# Offsetting a platen speed-up by warming the pad

## Problem

A polishing platen is sped up from 40 to 120 rpm. The pad starts at $T_1$ = 305 K and is described by three premises.

1. It is a linear viscoelastic solid at uniform temperature, in periodic steady state: a spring of modulus $E_0>0$ in parallel with Maxwell branches (spring and dashpot in series) of moduli $E_k>0$ and relaxation times $\tau_k$.
2. It is thermorheologically simple with no vertical shift. The moduli $E_0$ and $E_k$ do not depend on temperature, and all relaxation times share one shift factor, $\tau_k(T)=a_T\,\tau_k(T_r)$, where $T_r$ is a reference temperature. The factor obeys the Williams–Landel–Ferry (WLF) law
$$\log_{10}a_T=-\frac{C_1(T-T_r)}{C_2+T-T_r},$$
with $C_1>0$, $C_2>0$ and $C_2+T-T_r>0$.
3. A pad element passes under the wafer once per revolution. The stress on it is a fixed periodic function of the platen angle, the same at every speed and temperature.

For the numbers, take a model pad with one branch and these assumed parameters: $E_0$ = 100 MPa, $E_1$ = 300 MPa, $\tau_1(T_r)$ = 0.5 s, $T_r$ = 300 K, $C_1$ = 12 and $C_2$ = 100 K.

**(a)** What warming leaves the pad modulus unchanged after the speed-up?

**(b)** Find the storage and loss moduli at the rotation frequency before the speed-up, after it without warming, and after it with that warming.

**(c)** If the pad warms by 10 K instead, is it stiffer or softer than at the start, and what speed would restore the starting modulus?

## Result

Heating from $T_1$ to $T_2$ leaves the complex modulus unchanged if and only if the loading frequency rises by the factor $s$ given by

$$\log_{10}s=\frac{C_1C_2\,(T_2-T_1)}{(C_2+T_1-T_r)(C_2+T_2-T_r)}.\tag{1}$$

With $L=\log_{10}s$ and $D=C_2+T_1-T_r$, the warming that offsets a speed ratio $s>1$ is

$$\Delta T=T_2-T_1=\frac{LD^2}{C_1C_2-LD},\qquad L<\frac{C_1C_2}{D}.\tag{2}$$

For the model pad, the speed-up alone raises the storage modulus from 172 to 322 MPa, and a warming of 4.57 K cancels the rise.

## Solution

### The modulus depends on one combination of frequency and temperature

Write the strain as $\varepsilon=\varepsilon_0e^{i\omega t}$, with angular frequency $\omega>0$. The stress $\sigma_k$ in branch $k$ obeys

$$\dot\sigma_k+\frac{\sigma_k}{\tau_k}=E_k\dot\varepsilon .$$

Its periodic solution is $\sigma_k=E_k\varepsilon\,iu_k/(1+iu_k)$, where $u_k=\omega\tau_k(T)=\omega a_T\tau_k(T_r)$. Adding the stresses of the spring and the branches and dividing by $\varepsilon$ gives the complex modulus $E^*=E'+iE''$, with storage and loss parts

$$E'=E_0+\sum_k\frac{E_ku_k^2}{1+u_k^2},\qquad E''=\sum_k\frac{E_ku_k}{1+u_k^2}.\tag{3}$$

Frequency and temperature enter through the product $\omega a_T$, so equal products give equal moduli. Conversely, the derivative of $u^2/(1+u^2)$ is $2u/(1+u^2)^2>0$. Hence $E'$ rises strictly with $\omega a_T$, and equal moduli require equal products:

$$\omega_2a_{T_2}=\omega_1a_{T_1},\qquad s=\frac{\omega_2}{\omega_1}=\frac{a_{T_1}}{a_{T_2}}.$$

### The WLF law fixes the ratio

Put $x_j=T_j-T_r$ for $j=1,2$. Then

$$\log_{10}s=\frac{C_1x_2}{C_2+x_2}-\frac{C_1x_1}{C_2+x_1}=\frac{C_1C_2\,(x_2-x_1)}{(C_2+x_1)(C_2+x_2)},$$

which is Eq. (1). In terms of $L$ and $D$ it reads $LD(D+\Delta T)=C_1C_2\,\Delta T$, and solving for $\Delta T$ gives Eq. (2). The right side of Eq. (1) rises toward $C_1C_2/D$ as $T_2\to\infty$, so a finite warming exists when $L$ is below this bound.

### The frequency ratio is the speed ratio

By premise 3, the stress at platen angular speed $\Omega$ is a Fourier series with fixed coefficients and frequencies $n\Omega$. Its constant term meets the modulus $E_0$ at every temperature. Every other term has its frequency multiplied by $s=\Omega_2/\Omega_1$, so one warming restores the modulus for all harmonics together. The strain, as a function of platen angle, is therefore restored as well.

### (a) Required warming

Here $s$ = 3, $L$ = 0.4771 and $D$ = 105 K. The bound $C_1C_2/D$ = 11.4 exceeds $L$, so Eq. (2) applies:

$$\Delta T=\frac{0.4771\times(105\ \mathrm{K})^2}{12\times 100\ \mathrm{K}-50.1\ \mathrm{K}}=4.57\ \mathrm{K}.$$

The pad must reach $T_2$ = 309.57 K. Equation (2) contains neither the moduli nor the relaxation times, so this warming holds for any set of branches with the same WLF parameters.

### (b) Moduli

The angular speeds are $\Omega_1$ = 4.19 rad/s and $\Omega_2$ = 12.6 rad/s. The WLF law gives $\tau_1$ at each temperature, and Eq. (3) with $u_1=\Omega\tau_1$ gives the moduli.

| State | Speed (rpm) | $T$ (K) | $\tau_1$ (s) | $u_1$ | $E'$ (MPa) | $E''$ (MPa) |
|---|---|---|---|---|---|---|
| Start | 40 | 305.00 | 0.134 | 0.562 | 172 | 128 |
| Faster, not warmed | 120 | 305.00 | 0.134 | 1.69 | 322 | 132 |
| Faster, warmed to $T_2$ | 120 | 309.57 | 0.0447 | 0.562 | 172 | 128 |

The speed-up alone multiplies the storage modulus by 1.87. Warming to $T_2$ divides $\tau_1$ by $s$ and returns both moduli to their starting values.

### (c) A larger warming

At 315 K, Eq. (1) gives $\log_{10}s$ = 0.994, or $s$ = 9.86. The starting modulus would be restored at 394 rpm. At 120 rpm the product $\omega a_T$ is below its starting value, with $u_1$ = 0.171 and $E'$ = 109 MPa. The model pad is then softer than at the start, although the platen turns faster.

A sideways shift is all that separates the curves of $E'$ against platen speed, drawn on a logarithmic speed axis for the model pad at 305 K, 309.57 K and 315 K. They reach the starting modulus of 172 MPa at 40, 120 and 394 rpm, respectively. At 120 rpm the unwarmed pad therefore lies above that level and the warmest pad below it.

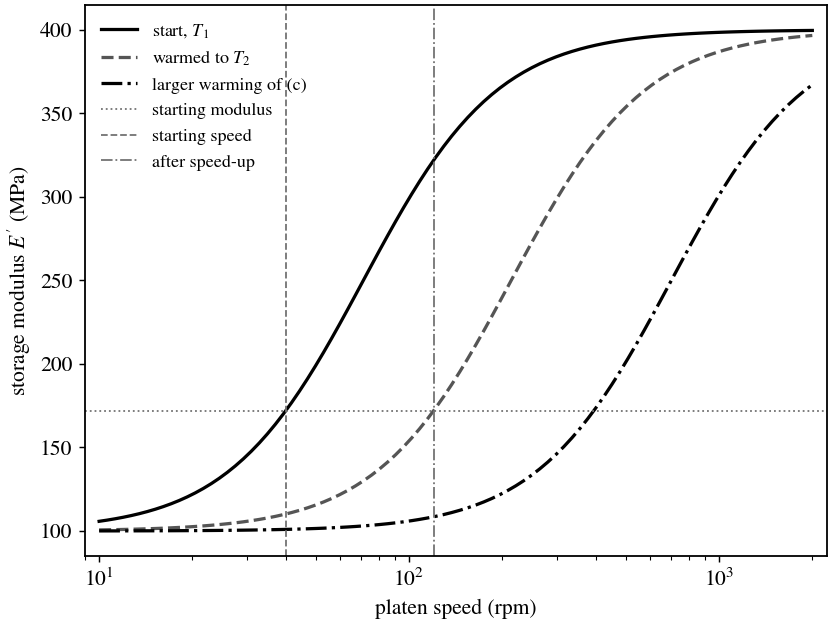

